Landau–Zener gate for carrier heating across an avoided band crossing

A carrier driven by a field E through an avoided crossing of minimum gap D ends in the upper band with probability P = exp(−πD²/(4ħvqE)). Here +v and −v are the asymptotic band velocities along the force, measured from their mean. We derive this result, show how it limits heating beyond a narrow band, and evaluate it for holes in a model of strained AlGaN.

1. Conventions and premises

The elementary charge is q > 0, the field strength is E > 0, and n is the unit vector along the force on the carrier. Energies and wave vectors k are those of the carrier. For a hole the energy increases downward into the valence bands, so the "upper band" is the deeper valence band. A "branch" is the dispersion of an uncoupled basis state, and a "band" is an eigenvalue of the coupled problem.

P1. The carrier has two basis states, |1⟩ and |2⟩, which do not depend on k. Their branches are ε₁(k) and ε₂(k). They are coupled by a constant D/2, made real and positive by the choice of phases, and they couple to no other state.

P2. The field is uniform and constant and enters through the potential energy −qE n·r.

P3. The carrier does not scatter during the passage.

P4. The path of the carrier in k-space crosses the surface ε₁ = ε₂ once, at k₀. With κ = n·(k − k₀), the half-difference of the branches is taken to be linear along the path:

(ε₁ − ε₂)/2 = ħvκ,   v = n·(∇ε₁ − ∇ε₂)/(2ħ) at k₀.   (1)

The gradients are with respect to k, and the states are labelled so that v > 0.

P5. The carrier starts in the lower band far before the crossing and is observed far after it. "Far" means that ħv|κ| is large compared with both D/2 and √(ħvqE), and it is treated as the limit |κ| → ∞.

2. The bands near the crossing

Let εₘ = (ε₁ + ε₂)/2. By P1 and P4 the Hamiltonian without field is H = εₘ + h, where the 2 × 2 matrix h has the elements

h₁₁ = ħvκ,   h₂₂ = −ħvκ,   h₁₂ = h₂₁ = D/2.

This matrix is traceless, and its square is λ² times the unit matrix, with λ = √((ħvκ)² + D²/4). The bands are therefore

ε± = εₘ ± λ.   (2)

Their separation 2λ has its minimum D at κ = 0. At large |κ| their velocities along n, measured from the mean, tend to +v and −v.

The projector on the upper band is (1 + h/λ)/2, so the weight of |1⟩ in that band is (1 + ħvκ/λ)/2. It rises from 0 at κ → −∞ to 1 at κ → +∞. State |1⟩ is thus the lower band before the crossing and the upper band after it. The probability P of passing to the upper band is the probability of remaining in |1⟩.

3. Equations of motion

Since the basis does not depend on k, the position operator acts on the two-component amplitude ψ(k, t) as r = i∇. By P2 and P3 the Schrödinger equation is

iħ [∂/∂t + (qE/ħ) n·∇] ψ = Hψ.

The bracket is the total time derivative along a line on which ħ dk/dt = qE n. Each such line evolves independently, and with t = 0 at the crossing it has κ = qEt/ħ. On this line write ψ = exp(−(i/ħ)∫εₘ dt) (a, b). The prefactor removes εₘ and has modulus 1, so the mean velocity of the branches does not affect P. What remains is

iħ da/dt = vqEt a + (D/2) b,
iħ db/dt = (D/2) a − vqEt b.

Introduce the dimensionless time and coupling

τ = t √(vqE/ħ),   g = D/(2√(ħvqE)),   γ = g²/2.   (3)

With a prime for d/dτ, the equations become ia′ = τa + gb and ib′ = ga − τb. Setting a = A exp(−iτ²/2) and b = B exp(−iτ²/2) gives

iA′ = gB,   iB′ = gA − 2τB.   (4)

The Hamiltonian is Hermitian, so N = |A|² + |B|² is constant. The second equation of (4) gives A in terms of B, and inserting that into the first gives an equation for B alone:

A = (iB′ + 2τB)/g,   (5)

B″ − 2iτB′ + (2γ − 2i)B = 0.   (6)

4. An integral solution

Define

K(s, τ) = exp(iγ ln s − is²/4 + isτ),   B(τ) = ∫ K ds along C,   (7)

where C is the ray from 0 to ∞ with arg s = −π/4. The logarithm is the principal one, so |exp(iγ ln s)| = exp(−γ arg s). On C the factor exp(−is²/4) equals exp(−|s|²/4). The integral therefore converges for every real τ and may be differentiated under the integral sign.

Each τ-derivative multiplies K by is. The left side of (6) then becomes the integral of

(−s² + 2τs + 2γ − 2i) K = −2i ∂(sK)/∂s.

Because sK vanishes at both ends of C, this integral is zero. Hence (7) solves (6), and together with (5) it solves (4).

5. Before the crossing

Let τ < 0. In the sector −π/2 ≤ arg s ≤ −π/4 we have |exp(−is²/4)| ≤ 1 and |exp(isτ)| ≤ exp(−|τ||s|/√2). By Cauchy's theorem C may therefore be turned onto the negative imaginary axis. Put s = −iu/|τ| with u running from 0 to ∞:

B = −i exp(πγ/2) exp(−iγ ln|τ|) (1/|τ|) ∫ exp(iγ ln u − u + iu²/(4τ²)) du.

As τ → −∞ the integral tends to Γ(1 + iγ) by dominated convergence. So B falls as 1/|τ|, and the solution starts in |1⟩, as P5 requires. The integral for B′ has one more factor of s and falls as 1/τ². In (5) the term 2τB survives, and

N = |A(−∞)|² = (4/g²) exp(πγ) |Γ(1 + iγ)|².

The reflection formula of the gamma function gives |Γ(1 + iγ)|² = πγ/sinh(πγ). With g² = 2γ,

N = 2π exp(πγ)/sinh(πγ) = 4π/(1 − exp(−2πγ)).   (8)

6. After the crossing

Let τ > 0 and complete the square:

−is²/4 + isτ = iτ² − i(s − 2τ)²/4.

Replace C by two straight legs. The first runs up the imaginary axis from 0 to 2iτ. The second is s = 2τ + u exp(−iπ/4), with u from −2√2 τ to ∞; it starts at 2iτ and runs parallel to C. Cauchy's theorem permits the change, because K is analytic for Re s > 0 and decays as a Gaussian at infinity between the two parallel lines.

On the first leg |K| = exp(−πγ/2 − |s|τ), so this leg contributes at most 1/τ in modulus. On the second leg

K = exp(iτ²) exp(iγ ln 2τ) exp(iγ ln(s/2τ)) exp(−u²/4).

The first two factors are phases independent of u. The third is bounded, since |arg s| ≤ π/2, and tends to 1 at fixed u as τ → ∞. Dominated convergence leaves the integral of exp(−u²/4) over the whole real line, which is 2√π. Thus

|B(+∞)|² = 4π.   (9)

7. The transition probability

Dividing (9) by (8) gives the probability 1 − exp(−2πγ) of ending in |2⟩, which is now the lower band. Since N is conserved, the remainder exp(−2πγ) is in the upper band. By (3), 2πγ = πD²/(4ħvqE), so under P1 to P5

P = exp(−πD²/(4ħvqE)) = exp(−E₀/E),   E₀ = πD²/(4ħvq).   (10)

For E ≪ E₀ the probability tends to 0 and the carrier follows the lower band. For E ≫ E₀ it tends to 1 and the carrier follows branch 1 across the gap.

8. The gate and its dependence on direction

For branches of any shape, P1 gives ε± = εₘ ± √((ε₁ − ε₂)²/4 + D²/4). The square root exceeds |ε₁ − ε₂|/2, so ε₋ lies below both branches and ε₊ lies above both.

Suppose branch 2 is narrow, with ε₂ ≤ W along the whole path, while branch 1 rises past W. A carrier in the lower band then has an energy below W however far the field drives it. A carrier in the upper band has an energy above W once ε₁ exceeds W. The fraction heated beyond W in one passage is therefore P. If the threshold for impact ionisation lies above W, at most this fraction reaches it in that passage.

By (1), v is the projection on n of half the velocity difference of the branches, taken where the path meets the crossing. Turning the field relative to the crystal changes both the projection and the crossing point. For two directions with velocities v₁ and v₂ and the same D and E, (10) gives

ln P₂ / ln P₁ = v₁/v₂.   (11)

The direction with the larger v has the larger P.

9. Illustration: holes in a strained AlGaN layer

We model the layer as a bulk uniaxial crystal with the c axis along z, and E is the total field in it. The form of the branches and all band parameters are assumed, so the results belong to this model. Branch 1 is parabolic. Branch 2 is flat, at an energy δ that shifts linearly with the in-plane strain η:

ε₁ = ħ²k∥²/(2m∥) + ħ²k⊥²/(2m⊥),   ε₂ = δ = δ₀ + Ξη.

The labels ∥ and ⊥ refer to the c axis. The masses and D are taken to be independent of strain. The ceiling of the lower band is W = δ.

Take a hole moving outward on the line through k = 0, with the field at an angle θ to the c axis. Along this line ε₁ = ħ²k²/(2m), where 1/m = cos²θ/m∥ + sin²θ/m⊥. The branches cross at k₀ = √(2mδ)/ħ. There branch 1 has the velocity ħk₀/m = √(2δ/m) along the field, and branch 2 has velocity zero. By (1), v is half the difference, so

v = √(δ/(2m)),   E₀ = (πD²/(4ħq)) √(2m/δ).   (12)

The half-difference of these branches is ħvκ(1 + κ/(2k₀)). P4 replaces the bracket by 1, which corresponds to |κ| ≪ k₀. Since ħvk₀ = δ, premises P4 and P5 together require D/2 and √(ħvqE) to be small compared with δ.

Assume D = 40 meV, δ₀ = 150 meV, Ξ = 10 eV, and masses m∥ = 0.25 and m⊥ = 1 in units of the free-electron mass. Take E = 50 kV/cm and compare zero strain with a tensile strain η = 1 %, which moves the crossing to δ = 250 meV. Equations (10) and (12) give:

Unstrained, field along c:   v = 230 km/s,   E₀ = 83.1 kV/cm,   P = 0.190
Unstrained, field in plane:   v = 115 km/s,   E₀ = 166 kV/cm,   P = 0.0360
Strained, field along c:   v = 297 km/s,   E₀ = 64.4 kV/cm,   P = 0.276
Strained, field in plane:   v = 148 km/s,   E₀ = 129 kV/cm,   P = 0.0761

Over these four cases the largest value of D/(2δ) is 0.13, and the largest value of √(ħvqE)/δ is 0.18.

The strain moves the crossing to a steeper part of branch 1. This raises P by a factor of 1.45 for a field along c and by 2.12 for a field in the plane. Because m⊥ = 4m∥ in the model, v in the plane is half of v along c, and by (11) the in-plane probability is the square of the c-axis one. In the strained model, a hole moving outward on the line through k = 0 passes beyond the narrow band in one passage with probability 27.6 % when the field lies along c and 7.61 % when it lies in the plane, a ratio of 3.62.

A field along c is compared with a field in the plane in the plot of P against E, each at zero strain and at η = 1 %, with D = 40 meV and the other band parameters held fixed. At every field shown, turning the field from the plane to the c axis raises P more than the strain does. Since ln P = −E₀/E, the separations of the curves on the logarithmic scale vary as 1/E, so direction and strain both change P by larger factors below the marked field of 50 kV/cm than above it.

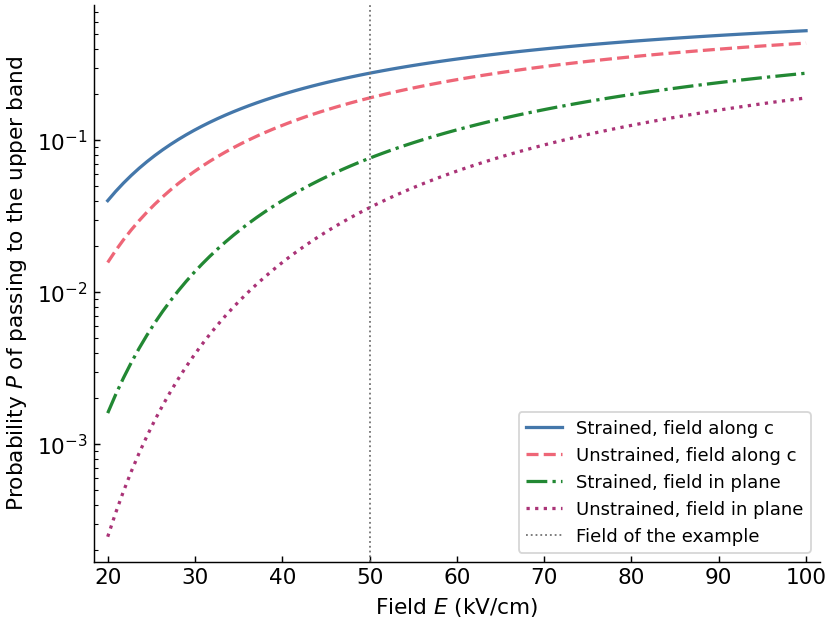

